# Pocket pumping: the dipole law and its maximum

A single trap in a three-phase charge-coupled device (CCD) moves electrons from one charge packet to its neighbour when the packets are clocked back and forth. With equal dwell time $t$ in every clock state, emission time constant $\tau$, capture probability $P_c$ and $N$ pumping cycles, the dipole amplitude is

$$D(t)=N P_c\left(e^{-t/\tau}-e^{-2t/\tau}\right),\qquad D_{\max}=\frac{N P_c}{4}\ \text{ at }\ t=\tau\ln 2 .$$

The law is derived below in two ways: from the emission times of single electrons, and from a charge balance over the whole clock cycle.

## Clocking scheme and conventions

Charge is counted in electrons. Each pixel has gates $\phi_1,\phi_2,\phi_3$ in this order from left to right. One phase is high at a time, and a packet sits under a high gate. Transfers between gates take no time in the model.

The trap lies under $\phi_2$ of pixel $j$. Packet A starts under $\phi_1$ of pixel $j$, and packet B starts under $\phi_1$ of pixel $j-1$. An electron emitted while $\phi_2$ is low joins at once the packet under the nearest high gate. One cycle has six dwells:

| Dwell | High phase | Packet A | Packet B | Trap under $\phi_2$ of pixel $j$ |
|---|---|---|---|---|
| 1 | $\phi_1$ | $\phi_1$, pixel $j$ | $\phi_1$, pixel $j-1$ | emits into A |
| 2 | $\phi_2$ | $\phi_2$, pixel $j$ | $\phi_2$, pixel $j-1$ | exchanges charge with A |
| 3 | $\phi_3$ | $\phi_3$, pixel $j$ | $\phi_3$, pixel $j-1$ | emits into A |
| 4 | $\phi_1$ | $\phi_1$, pixel $j+1$ | $\phi_1$, pixel $j$ | emits into B |
| 5 | $\phi_3$ | $\phi_3$, pixel $j$ | $\phi_3$, pixel $j-1$ | emits into A |
| 6 | $\phi_2$ | $\phi_2$, pixel $j$ | $\phi_2$, pixel $j-1$ | exchanges charge with A |

In dwell 4 the nearest high gate is $\phi_1$ of the trap's own pixel, one gate to the left. Packet B is there, because both packets have moved on by one pixel. This dwell therefore carries charge from A to B.

Three definitions complete the scheme:

- $P_c$ is the probability that the trap is filled at the end of dwell 2. It has the same value in every cycle and does not depend on $t$.
- $D$ is the mean number of electrons that B gains in $N$ cycles.
- The trap is empty before the first cycle. After the last cycle the packets rest under $\phi_1$ until the trap is empty again.

Charge conservation then makes the mean loss of A equal to $D$. Two packets of equal initial size end with a mean difference of $2D$, so the peak-to-peak signal is twice the amplitude defined here.

## Route 1: emission times of single electrons

**Waiting time.** Let $s$ be the time since the end of dwell 2, and let the trap be filled at $s=0$. A filled trap emits in a short interval $ds$ with probability $ds/\tau$. The probability $S(s)$ that it is still filled obeys

$$\frac{dS}{ds}=-\frac{S}{\tau},\qquad S(0)=1\quad\Rightarrow\quad S(s)=e^{-s/\tau}.$$

No packet lies under $\phi_2$ during dwells 3 and 4, so the trap cannot refill there. The emission time has the probability density

$$w(s)=-\frac{dS}{ds}=\frac{1}{\tau}e^{-s/\tau}.$$

**Pumping window.** Dwell 3 covers $0<s<t$, and dwell 4 covers $t<s<2t$. Emission in the first interval returns the electron to A. Emission in the second gives it to B, with probability

$$\int_t^{2t}\frac{1}{\tau}e^{-s/\tau}\,ds=e^{-t/\tau}-e^{-2t/\tau}.$$

The trap must also have been filled at the end of dwell 2. The probability of one transfer in one cycle is thus

$$p=P_c\left(e^{-t/\tau}-e^{-2t/\tau}\right).$$

**Sum over cycles.** Let $X_k$ be 1 if cycle $k$ transfers an electron to B, and 0 otherwise. Each $X_k$ has mean $p$, and the mean of a sum is the sum of the means:

$$D=\sum_{k=1}^{N}\langle X_k\rangle=Np=NP_c\left(e^{-t/\tau}-e^{-2t/\tau}\right).$$

**Maximum.** Differentiation gives

$$\frac{dD}{dt}=\frac{NP_c}{\tau}\,e^{-t/\tau}\left(2e^{-t/\tau}-1\right).$$

The prefactor is positive. The bracket is positive for $t<\tau\ln2$, zero at $t=\tau\ln 2$ and negative for larger $t$. The amplitude therefore rises up to $t=\tau\ln2$ and falls afterwards, so this point is the global maximum. There $e^{-t/\tau}=1/2$, and

$$D_{\max}=NP_c\left(\frac12-\frac14\right)=\frac{NP_c}{4}.$$

**Pumping noise.** If the $X_k$ are also independent of each other, their variances add. Since $X_k^2=X_k$, each variance is $p-p^2$, and the number of pumped electrons has the standard deviation

$$\sigma=\sqrt{Np(1-p)}.$$

## Route 2: charge balance over the whole cycle

This route follows mean charges through all six dwells. Let $f$ be the mean occupancy of the trap, and let $b$ and $a$ be the mean changes of packets B and A since the start. They form the vector $v=(f,b,a,1)^T$, whose last entry allows constant terms in a matrix product.

**Emission dwells.** While the trap emits into B, the rate equations are

$$\dot f=-\frac{f}{\tau},\qquad \dot b=\frac{f}{\tau},\qquad \dot a=0 .$$

Over one dwell, $f$ is multiplied by $q=e^{-t/\tau}$. The sum $f+b$ is constant, so $b$ grows by $(1-q)f$, with $f$ taken at the start of the dwell. Emission into A follows in the same way. The two dwell matrices are

$$E_B=\begin{pmatrix}q&0&0&0\\1-q&1&0&0\\0&0&1&0\\0&0&0&1\end{pmatrix},\qquad
E_A=\begin{pmatrix}q&0&0&0\\0&1&0&0\\1-q&0&1&0\\0&0&0&1\end{pmatrix}.$$

**Exchange dwells.** While A lies over the trap, the occupancy goes from $f$ to a final value $P$, and A receives the difference $f-P$:

$$C(P)=\begin{pmatrix}0&0&0&P\\0&1&0&0\\1&0&1&-P\\0&0&0&1\end{pmatrix}.$$

The final value is $P_c$ in dwell 2. In dwell 6 it is some value $P_r$, which need not equal $P_c$.

**One cycle.** The dwells act from right to left:

$$M=C(P_r)\,E_A\,E_B\,E_A\,C(P_c)\,E_A .$$

To multiply this out, start from $(f_0,b_0,a_0,1)^T$ and follow the entries:

| After dwell | $f$ | $b-b_0$ | $a-a_0$ |
|---|---|---|---|
| 1 | $qf_0$ | $0$ | $(1-q)f_0$ |
| 2 | $P_c$ | $0$ | $f_0-P_c$ |
| 3 | $qP_c$ | $0$ | $f_0-qP_c$ |
| 4 | $q^2P_c$ | $q(1-q)P_c$ | $f_0-qP_c$ |
| 5 | $q^3P_c$ | $q(1-q)P_c$ | $f_0-qP_c+q^2(1-q)P_c$ |
| 6 | $P_r$ | $q(1-q)P_c$ | $f_0-P_r-q(1-q)P_c$ |

With $g=P_c\,q(1-q)$ the cycle matrix is

$$M=\begin{pmatrix}0&0&0&P_r\\0&1&0&g\\1&0&1&-P_r-g\\0&0&0&1\end{pmatrix}.$$

**$N$ cycles.** The initial vector is $(0,0,0,1)^T$. The first cycle gives $(P_r,\,g,\,-P_r-g,\,1)^T$. If $k$ cycles give $(P_r,\,kg,\,-P_r-kg,\,1)^T$, one more application of $M$ replaces $k$ by $k+1$. By induction,

$$M^N\begin{pmatrix}0\\0\\0\\1\end{pmatrix}=\begin{pmatrix}P_r\\Ng\\-P_r-Ng\\1\end{pmatrix}.$$

During the final rest the remaining mean charge $P_r$ returns to A. Packet B has then gained $Ng$ and packet A has lost $Ng$. The value $P_r$ has dropped out, and

$$D=Ng=NP_c\,q(1-q)=NP_c\left(e^{-t/\tau}-e^{-2t/\tau}\right).$$

**Maximum without a derivative.** Completing the square gives

$$D=NP_c\left[\frac14-\left(q-\frac12\right)^2\right].$$

The largest value is $NP_c/4$, reached at $q=1/2$ and nowhere else. Since $q=e^{-t/\tau}$ decreases steadily from 1 to 0 as $t$ grows from zero, it equals $1/2$ at one dwell time, $t=\tau\ln2$.

## Worked case: a divacancy

Model a divacancy in the silicon channel as a single level that holds at most one captured electron. Its time constant is given as $\tau$ = 10 μs, and the pumping run has $N$ = 4000 cycles. The capture probability is an assumed model parameter, $P_c$ = 0.9.

The maximum lies at a dwell time of 6.93 μs, with an amplitude of 900 electrons and a mean difference of 1800 electrons between the two packets. If the cycles are independent, the standard deviation of the pumped charge is 26.4 electrons. The run lasts $6Nt$, which is 166 ms at this dwell time.

Other dwell times give:

| $t$ (μs) | $D$ (electrons) |
|---|---|
| 2 | 534 |
| 5 | 859 |
| 10 | 837 |
| 20 | 421 |
| 40 | 64.7 |

**Two dwell times for one amplitude.** For an amplitude $D=rD_{\max}$ with $0<r<1$, the completed square gives

$$q_\pm=\frac{1\pm\sqrt{1-r}}{2},\qquad t_\pm=-\tau\ln q_\pm .$$

At half maximum, $r=1/2$, the two dwell times are 1.58 μs and 19.2 μs. A single amplitude below the maximum thus leaves two candidates for $\tau$, even when $N$ and $P_c$ are known. A scan over $t$ that locates the maximum at $t_m$ gives $\tau=t_m/\ln2$ without knowledge of $P_c$. The height then gives $P_c=4D_{\max}/N$.

The plot below shows $D(t)$ for the divacancy, with $\tau$ = 10 μs, $N$ = 4000 and $P_c$ = 0.9 held fixed. The half-maximum line cuts the curve at $t_+$ on the steep rise and at $t_-$ on the slower fall, on either side of the maximum at $t=\tau\ln2$.

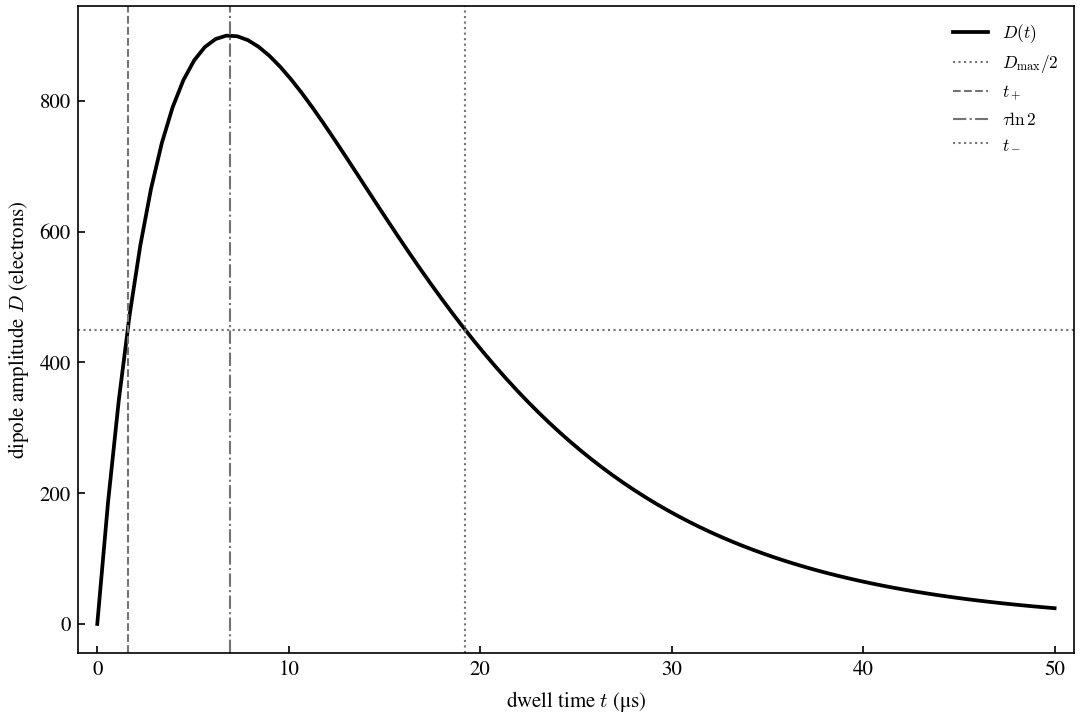

## What each route assumes

**Both routes** use the following premises:

- The trap lies under $\phi_2$, holds at most one captured electron, and emits into the packet under the nearest high gate.
- The emission rate of a filled trap is the constant $1/\tau$, and the trap captures nothing while $\phi_2$ is low.
- All dwells last equally long, and transfers take no time.
- $P_c$ is the same in every cycle. The position of the maximum also requires that $P_c$ does not depend on $t$.

The last premise can be tested against a changed model. If $P_c$ depends on $t$, the derivative of the amplitude at $t=\tau\ln2$ is $\frac{N}{4}\frac{dP_c}{dt}$, because the derivative of the emission factor vanishes there. If $P_c$ never decreases with $t$ and has a positive slope at this point, the maximum lies at a longer dwell time, and $t_m/\ln2$ overestimates $\tau$.

**Route 1** treats emission as a random event with a waiting time. Its mean needs the same transfer probability in each cycle, but no independence between cycles. Independence enters with the standard deviation. The route needs no statement about dwells 5, 6 and 1 beyond the fact that they give nothing to B.

**Route 2** treats mean charges with linear rate equations and charge conservation. It needs no waiting-time distribution and no independence between cycles, and it yields no noise. It takes the occupancy $P_r$ after dwell 6 to be the same in every cycle, and it uses the empty initial trap and the final rest to show that A loses what B gains.